\section*{Crossed beams: a wrong inversion that reads density as flux}

The attempt worked below is \textbf{wrong}: it treats the counts of a number-density detector as a flux and loses a factor $1/v$. The premises and kinematics that come first are correct, and serve both the attempt and its repair.

\subsection*{Premises and Newton diagram}

The reaction is $1+2\to3+4$, with reactants O($^1$D) (1) and H$_2$ (2), and products OH (3, detected) and H (4).
\begin{itemize}
\item Motion is nonrelativistic and field-free, with $M=m_1+m_2=m_3+m_4$.
\item Two monoenergetic, unpolarised beams cross at right angles in a point. A short pulse of products leaves this point at $t=0$.
\item The products form in one internal state. The energy $Q$ added to translation is the reaction energy less their internal excitation.
\item The detector lies at distance $L$, subtends a solid angle $\Delta\Omega$ and has depth $\ell\ll L$. Signals are taken to first order in $\Delta\Omega$ and $\ell$.
\item The detector responds to number density: each OH inside its active volume yields counts at a mean rate $k$, independent of speed and polarisation, and is not removed.
\end{itemize}

With beam velocities $\mathbf v_1$ and $\mathbf v_2$, the centre-of-mass (cm) velocity, relative velocity and collision energy are
\begin{equation}
\mathbf V=\frac{m_1\mathbf v_1+m_2\mathbf v_2}{M},\qquad
\mathbf g=\mathbf v_1-\mathbf v_2,\qquad
E=\tfrac12\mu g^2,
\end{equation}
where $\mu=m_1m_2/M$. In the cm frame $m_3\mathbf u_3+m_4\mathbf u_4=0$, so the products separate at speed $(M/m_4)u_3$. Their kinetic energy is $E+Q$, hence
\begin{equation}\label{eq:radius}
u_3=\frac{m_4}{M}\sqrt{\frac{2(E+Q)}{\mu'}},\qquad \mu'=\frac{m_3m_4}{M}.
\end{equation}
A product of cm velocity $\mathbf u$ has laboratory velocity $\mathbf v=\mathbf V+\mathbf u$. The tips of the OH velocities thus lie on the Newton sphere, of radius $u_3$ about the tip of $\mathbf V$. Its section with the plane of the beams is the Newton diagram. In formulas for this one sphere, $u$ stands for $u_3$.

The angles are defined as follows:
\begin{itemize}
\item $\theta$ lies between $\mathbf u$ and $\mathbf g$, so that $\theta=0$ is forward with respect to the O atom;
\item $\Theta$ lies between $\mathbf v$ and $\mathbf V$, and $\Phi$ is the azimuth about $\mathbf V$;
\item $\delta$ lies between $\mathbf u$ and $\mathbf v$;
\item $\gamma$ lies between $\mathbf V$ and $\mathbf g$, with $\cos\gamma=(m_1v_1^2-m_2v_2^2)/(MVg)$.
\end{itemize}
Squaring $\mathbf u=\mathbf v-\mathbf V$, and projecting it on $\mathbf v$, gives
\begin{equation}\label{eq:triangle}
u^2=v^2+V^2-2vV\cos\Theta,\qquad u\cos\delta=v-V\cos\Theta .
\end{equation}
The speeds seen at angle $\Theta$ are therefore
\begin{equation}\label{eq:roots}
v_\pm=V\cos\Theta\pm w,\qquad w=\sqrt{u^2-V^2\sin^2\Theta}=u|\cos\delta| .
\end{equation}
For $u<V$ the products fill the cone $\Theta\le\Theta_{\max}=\arcsin(u/V)$. Each direction inside it shows a fast and a slow peak in time of flight.

\paragraph{Model.} The masses are given in whole numbers: $m_1=16$, $m_2=2$, $m_3=17$ and $m_4=1$ amu. The assumed parameters are $v_1=2.0$ km/s, $v_2=2.5$ km/s and $Q=0.5$ eV, together with an isotropic cm distribution. All numbers below belong to this model. It has $E=0.0944$ eV, $V=1.80$ km/s and $\gamma=60.2^\circ$. Equation~\eqref{eq:radius} gives $u=0.612$ km/s, so $u<V$ and $\Theta_{\max}=19.9^\circ$.

The readings $S$ are the counts in one peak, summed over arrival time. They are synthetic, computed from the model with Eq.~\eqref{eq:signal} below. The inversion has to recover the angular distribution from them without knowing that it is isotropic.

\subsection*{The attempt (wrong)}

Let $I_{\rm lab}\,dv\,d\Omega$ be the number of products per pulse with speed in $dv$ and direction in $d\Omega$. This is the time-integrated flux through the area $L^2d\Omega$. Define $I_{\rm cm}\,du\,d\omega$ likewise in the cm frame.

\paragraph{Step 1.} The map $\mathbf u\mapsto\mathbf v$ is a translation, so $d^3v=d^3u$:
\begin{equation}\label{eq:volume}
v^2\,dv\,d\Omega=u^2\,du\,d\omega .
\end{equation}

\paragraph{Step 2.} Corresponding elements hold the same products, $I_{\rm lab}\,dv\,d\Omega=I_{\rm cm}\,du\,d\omega$. Division by Eq.~\eqref{eq:volume} gives
\begin{equation}\label{eq:flux}
I_{\rm lab}(v,\Theta,\Phi)=\frac{v^2}{u^2}\,I_{\rm cm}(u,\theta).
\end{equation}

\paragraph{Step 3.} For one sphere, $I_{\rm cm}=P(\theta)\,\delta_{\rm D}(u-u_3)$. Here $\delta_{\rm D}$ is the Dirac function, and $P$, the number of products per unit cm solid angle, is proportional to the differential cross section. At fixed laboratory direction Eq.~\eqref{eq:triangle} gives $\partial u/\partial v=\cos\delta$. Integration over one peak, for $\cos\delta\ne0$, yields
\begin{equation}\label{eq:jac}
\int_{\rm peak} I_{\rm lab}\,dv=JP(\theta),\qquad
J=\frac{d\omega}{d\Omega}=\frac{v^2}{u^2|\cos\delta|}.
\end{equation}

\paragraph{Step 4.} The attempt sets the counts proportional to the number of arriving products, with one constant $K$ for all peaks:
\begin{equation}\label{eq:fault}
S=KJP\qquad\text{(wrong)}.
\end{equation}
Solving for $P$ gives the apparent distribution
\begin{equation}\label{eq:pw}
P_{\rm w}=\frac{S\,u^2|\cos\delta|}{K\,v^2}\qquad\text{(wrong)}.
\end{equation}

\paragraph{Step 5.} Point the detector along $\mathbf V$, so that $\Theta=0$ and $|\cos\delta|=1$. The fast peak A has $\mathbf u$ parallel to $\mathbf V$, with $\theta_A=\gamma$ and $v_A=V+u=2.41$ km/s. The slow peak B has $\mathbf u$ antiparallel to $\mathbf V$, with $\theta_B=\pi-\gamma$ and $v_B=V-u=1.19$ km/s. The readings stand in the ratio $S_A/S_B=2.03$, so
\begin{equation}\label{eq:wronganswer}
\frac{P_{\rm w}(A)}{P_{\rm w}(B)}=\frac{S_A}{S_B}\,\frac{v_B^2}{v_A^2}=0.492\qquad\text{(wrong)}.
\end{equation}

\textbf{Wrong answer:} OH is scattered preferentially backward, the cross section at $\theta=119.8^\circ$ being 2.03 times that at $\theta=60.2^\circ$.

\subsection*{The symptom}

Peaks A and B belong to different $\theta$, so their ratio cannot by itself expose the mistake. A symmetry can. With unpolarised reactants and no field, the initial state in the cm frame is invariant under rotation about $\mathbf g$. Two points of the Newton sphere with the same $\theta$ must then have the same $P$, whatever the dynamics.

Reflect $\mathbf u_B$ in the direction of $\mathbf g$, within the plane of the beams, to get a point C:
\begin{equation}
\mathbf u_C=2(\mathbf u_B\cdot\hat{\mathbf g})\,\hat{\mathbf g}-\mathbf u_B .
\end{equation}
Hats denote unit vectors. The reflection keeps $\theta_C=\theta_B$ and gives $\mathbf u_C\cdot\mathbf V=-uV\cos2\gamma$. Hence
\begin{equation}
v_C^2=V^2+u^2-2uV\cos2\gamma,\qquad
\cos\delta_C=\frac{u-V\cos2\gamma}{v_C},
\end{equation}
and $\sin\Theta_C=u|\sin2\gamma|/v_C$. In the model C is the fast peak at $\Theta_C=14.0^\circ$, on the side of $\mathbf V$ towards the H$_2$ beam velocity. It has $v_C=2.17$ km/s and $\cos\delta_C=0.701$, and its reading is $S_C/S_B=2.61$. Equation~\eqref{eq:pw} returns
\begin{equation}
\frac{P_{\rm w}(C)}{P_{\rm w}(B)}=\frac{S_C}{S_B}\,\frac{v_B^2}{v_C^2}\,|\cos\delta_C|=0.546,
\end{equation}
where symmetry demands 1. \textbf{The inferred cross section takes two values at one scattering angle.}

The same pair of peaks identifies what is missing. Try $S\propto v^nP/(u^2|\cos\delta|)$ with $n$ unknown. The condition $P(C)=P(B)$ fixes
\begin{equation}
n=\frac{\ln\left(S_C|\cos\delta_C|/S_B\right)}{\ln(v_C/v_B)}=1.00,
\end{equation}
whereas the attempt used $n=2$. One power of the laboratory speed is misplaced. Since $v_C^2-v_B^2=4uV\sin^2\gamma$, this test requires that $\mathbf V$ and $\mathbf g$ are not collinear.

\subsection*{The faulty line}

Steps 1 to 3 conserve the number of products. To check this for $u<V$, put $x=\cos\Theta$, so that $w^2=u^2-V^2+V^2x^2$. Equations~\eqref{eq:roots} and~\eqref{eq:jac} give, for the two branches together,
\begin{equation}
J_++J_-=\frac{2(V^2x^2+w^2)}{uw}=\frac{2}{u}\,\frac{d(xw)}{dx}.
\end{equation}
The product $xw$ runs from 0 at the edge of the cone to $u$ on its axis. Therefore
\begin{equation}
\int(J_++J_-)\,d\Omega=2\pi\cdot\frac{2}{u}\cdot u=4\pi ,
\end{equation}
and the Newton sphere is covered once. The divergence of $J$ at $\cos\delta=0$ is integrable.

The fault is \textbf{Eq.~\eqref{eq:fault}, in Step 4}. That line describes a detector which counts each arriving product with a probability independent of speed. The detector of the premises counts at a fixed rate while the product is inside it. A slow product stays longer and yields more counts, so $K$ cannot be the same for all peaks.

\subsection*{The mended derivation}

A product of speed $v$ spends a time $\ell/v$ in the active volume and yields on average $k\ell/v$ counts. The number entering with speed in $dv$ is $I_{\rm lab}\,dv\,\Delta\Omega$. Multiply the two and use Eq.~\eqref{eq:flux}:
\begin{equation}\label{eq:density}
\frac{dS}{dv}=K'\,\frac{I_{\rm lab}}{v}=K'\,\frac{v}{u^2}\,I_{\rm cm}(u,\theta),\qquad K'=k\ell\,\Delta\Omega .
\end{equation}
The constant $K'$ has the dimension of a speed. Integration over one peak, as in Step 3, gives
\begin{equation}\label{eq:signal}
S=K'\,\frac{JP}{v}=\frac{K'\,v\,P(\theta)}{u^2|\cos\delta|},
\end{equation}
and the correct inversion is
\begin{equation}\label{eq:mended}
\boxed{P(\theta)=\frac{S\,u^2|\cos\delta|}{K'\,v}}
\end{equation}
It holds under the premises listed, for one Newton sphere and $\cos\delta\neq0$.

\paragraph{Time of flight.} The arrival time is $t=L/v$, so $|dv/dt|=v^2/L$. Equation~\eqref{eq:density} becomes the count rate
\begin{equation}\label{eq:tof}
\frac{dS}{dt}=\frac{K'}{L}\,\frac{v^3}{u^2}\,I_{\rm cm}(u,\theta).
\end{equation}
Three separate factors enter: $v^2/u^2$ from the change of frame, $1/v$ from the detector and $v^2/L$ from the change of variable. The slip would put $v^4$ in place of $v^3$.

\paragraph{Check from the density itself.} The number of products per unit volume of velocity space is $f=I_{\rm cm}/u^2$ in either frame. Free flight maps $\mathbf v$ to $\mathbf r=\mathbf vt$, so $d^3r=t^3d^3v$ and the number density is $f/t^3$. The active volume is $L^2\Delta\Omega\,\ell$, and the count rate is
\begin{equation}
k\,L^2\Delta\Omega\,\ell\,\frac{f}{t^3}=\frac{K'}{L}\,v^3f .
\end{equation}
This reproduces Eq.~\eqref{eq:tof} without using a residence time.

\paragraph{The readings again.} Equation~\eqref{eq:mended} gives
\begin{equation}
\frac{P(A)}{P(B)}=\frac{S_A}{S_B}\,\frac{v_B}{v_A}=1.00,\qquad
\frac{P(C)}{P(B)}=\frac{S_C}{S_B}\,\frac{v_B}{v_C}\,|\cos\delta_C|=1.00.
\end{equation}
Axial symmetry is restored, and the backward preference is gone.

\subsection*{Size of the error}

Dividing Eq.~\eqref{eq:pw} by Eq.~\eqref{eq:mended} gives $P_{\rm w}/P=K'/(Kv)$, for any angular distribution. Choose the scale $K=K'/V$, which drops out of all ratios. Then
\begin{equation}\label{eq:error}
\frac{P_{\rm w}}{P}=\frac{V}{v}.
\end{equation}
Products faster than the centre of mass are underweighted, and slower ones are overweighted.

The wrong inversion splits one flat distribution into two branches, which meet only at $\theta=0$ and $\theta=\pi$, whereas the mended inversion gives 1 at every angle. The curves show $P_{\rm w}/P=V/v$ in the plane of the beams, along the two halves of the Newton circle on either side of $\mathbf g$, for $u=0.612$ km/s, $V=1.80$ km/s and $\gamma=60.2^\circ$. Peak A lies at the minimum, 0.746, and peak B at the maximum, 1.52, while C, at the same $\theta$ as B, lies on the other branch at 0.827.

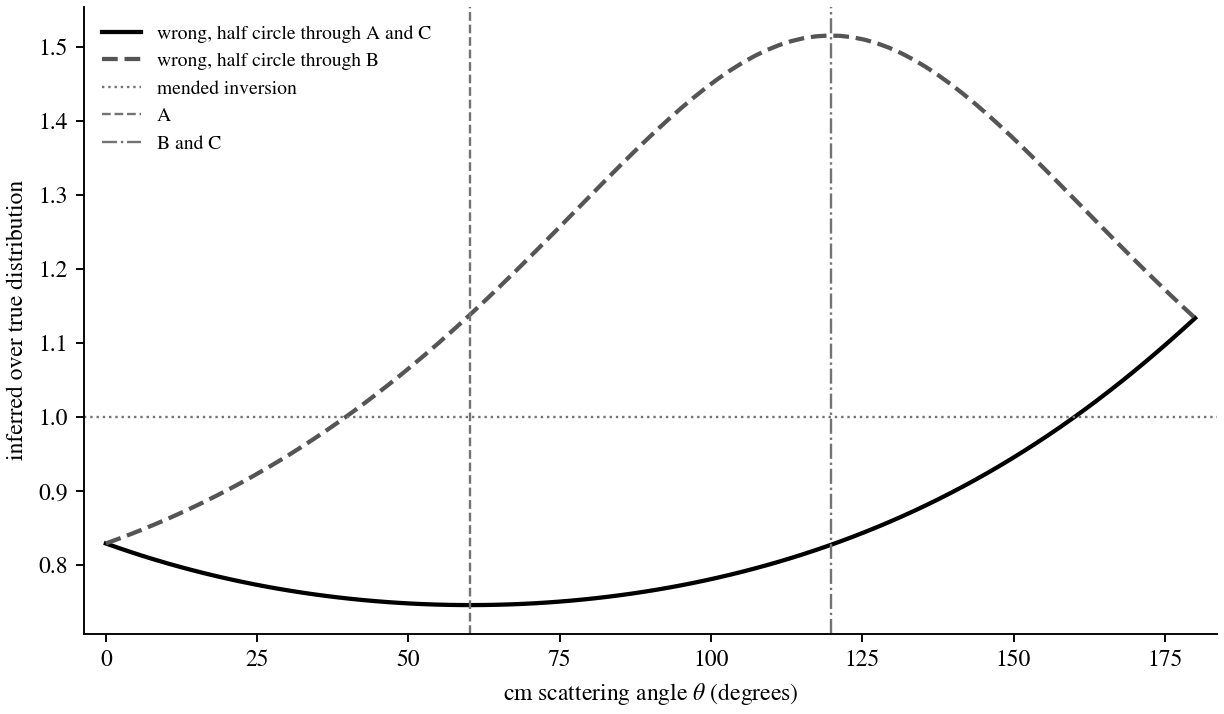

\begin{center}
\begin{tabular}{ccccc}
\hline
Peak & $\theta$ (degrees) & $v$ (km/s) & $P_{\rm w}/P$ & Error (\%)\\
\hline
A & 60.2 & 2.41 & 0.746 & $-25.4$\\
B & 119.8 & 1.19 & 1.52 & $51.6$\\
C & 119.8 & 2.17 & 0.827 & $-17.3$\\
\hline
\end{tabular}
\end{center}

\paragraph{Largest distortion.} Peaks A and B have the extreme speeds on the sphere. The largest factor by which a ratio of two cross sections is wrong is therefore
\begin{equation}
\frac{v_A}{v_B}=\frac{V+u}{V-u}=2.03.
\end{equation}
This factor grows with $u$, and so with $Q$, as long as $u<V$. A second channel with an assumed $Q=1.5$ eV has $u=1.00$ km/s and a factor of 3.52.

\paragraph{Mean scattering angle.} Let the wrong inversion be applied over the whole sphere, in and out of the plane of the beams. Let $\chi$ be the angle between $\mathbf u$ and $\mathbf V$. Then $v^2=V^2+u^2+2uV\cos\chi$, so $d\cos\chi=v\,dv/(uV)$. The isotropic average of $1/v$ is
\begin{equation}\label{eq:mean}
\left\langle\frac1v\right\rangle=\frac{1}{2uV}\int_{|V-u|}^{V+u}dv=\frac{1}{\max(u,V)} .
\end{equation}
For $u<V$ the same substitution gives
\begin{equation}
\left\langle\frac{\cos\chi}{v}\right\rangle=\frac{1}{4u^2V^2}\int_{V-u}^{V+u}(v^2-V^2-u^2)\,dv=-\frac{1}{3}\,\frac{u}{V^2}.
\end{equation}
The apparent mean of $\cos\chi$ is the quotient of these two, $-\frac{1}{3}\,u/V$. The weight $1/v$ is symmetric about $\mathbf V$, so the apparent mean of $\hat{\mathbf u}$ lies along that axis. Projection on $\mathbf g$ gives
\begin{equation}
\langle\cos\theta\rangle_{\rm w}=-\frac{1}{3}\,\frac{u}{V}\cos\gamma=-0.0563,
\end{equation}
against the true value 0 of the isotropic model.

\paragraph{Total yields.} By Eqs.~\eqref{eq:error} and~\eqref{eq:mean}, the apparent yield of an isotropic sphere is the true yield times $V/\max(u,V)$. This factor is 1 for every sphere with $u<V$. The ratio of the total yields of two such OH channels thus comes out right despite the slip.

The H atom lies on a sphere of radius $u_4=(m_3/m_4)u_3=10.4$ km/s, which exceeds $V$. Let it be detected with the same $k$, $\ell$ and $\Delta\Omega$, and inverted with the same $K$. The apparent yields $N_{\rm w}$ then obey
\begin{equation}
\frac{N_{\rm w}(\mathrm H)}{N_{\rm w}(\mathrm{OH})}=\frac{V}{u_4}=0.173.
\end{equation}
Each reactive collision makes one H and one OH, so the slip understates this ratio by a factor of 5.78.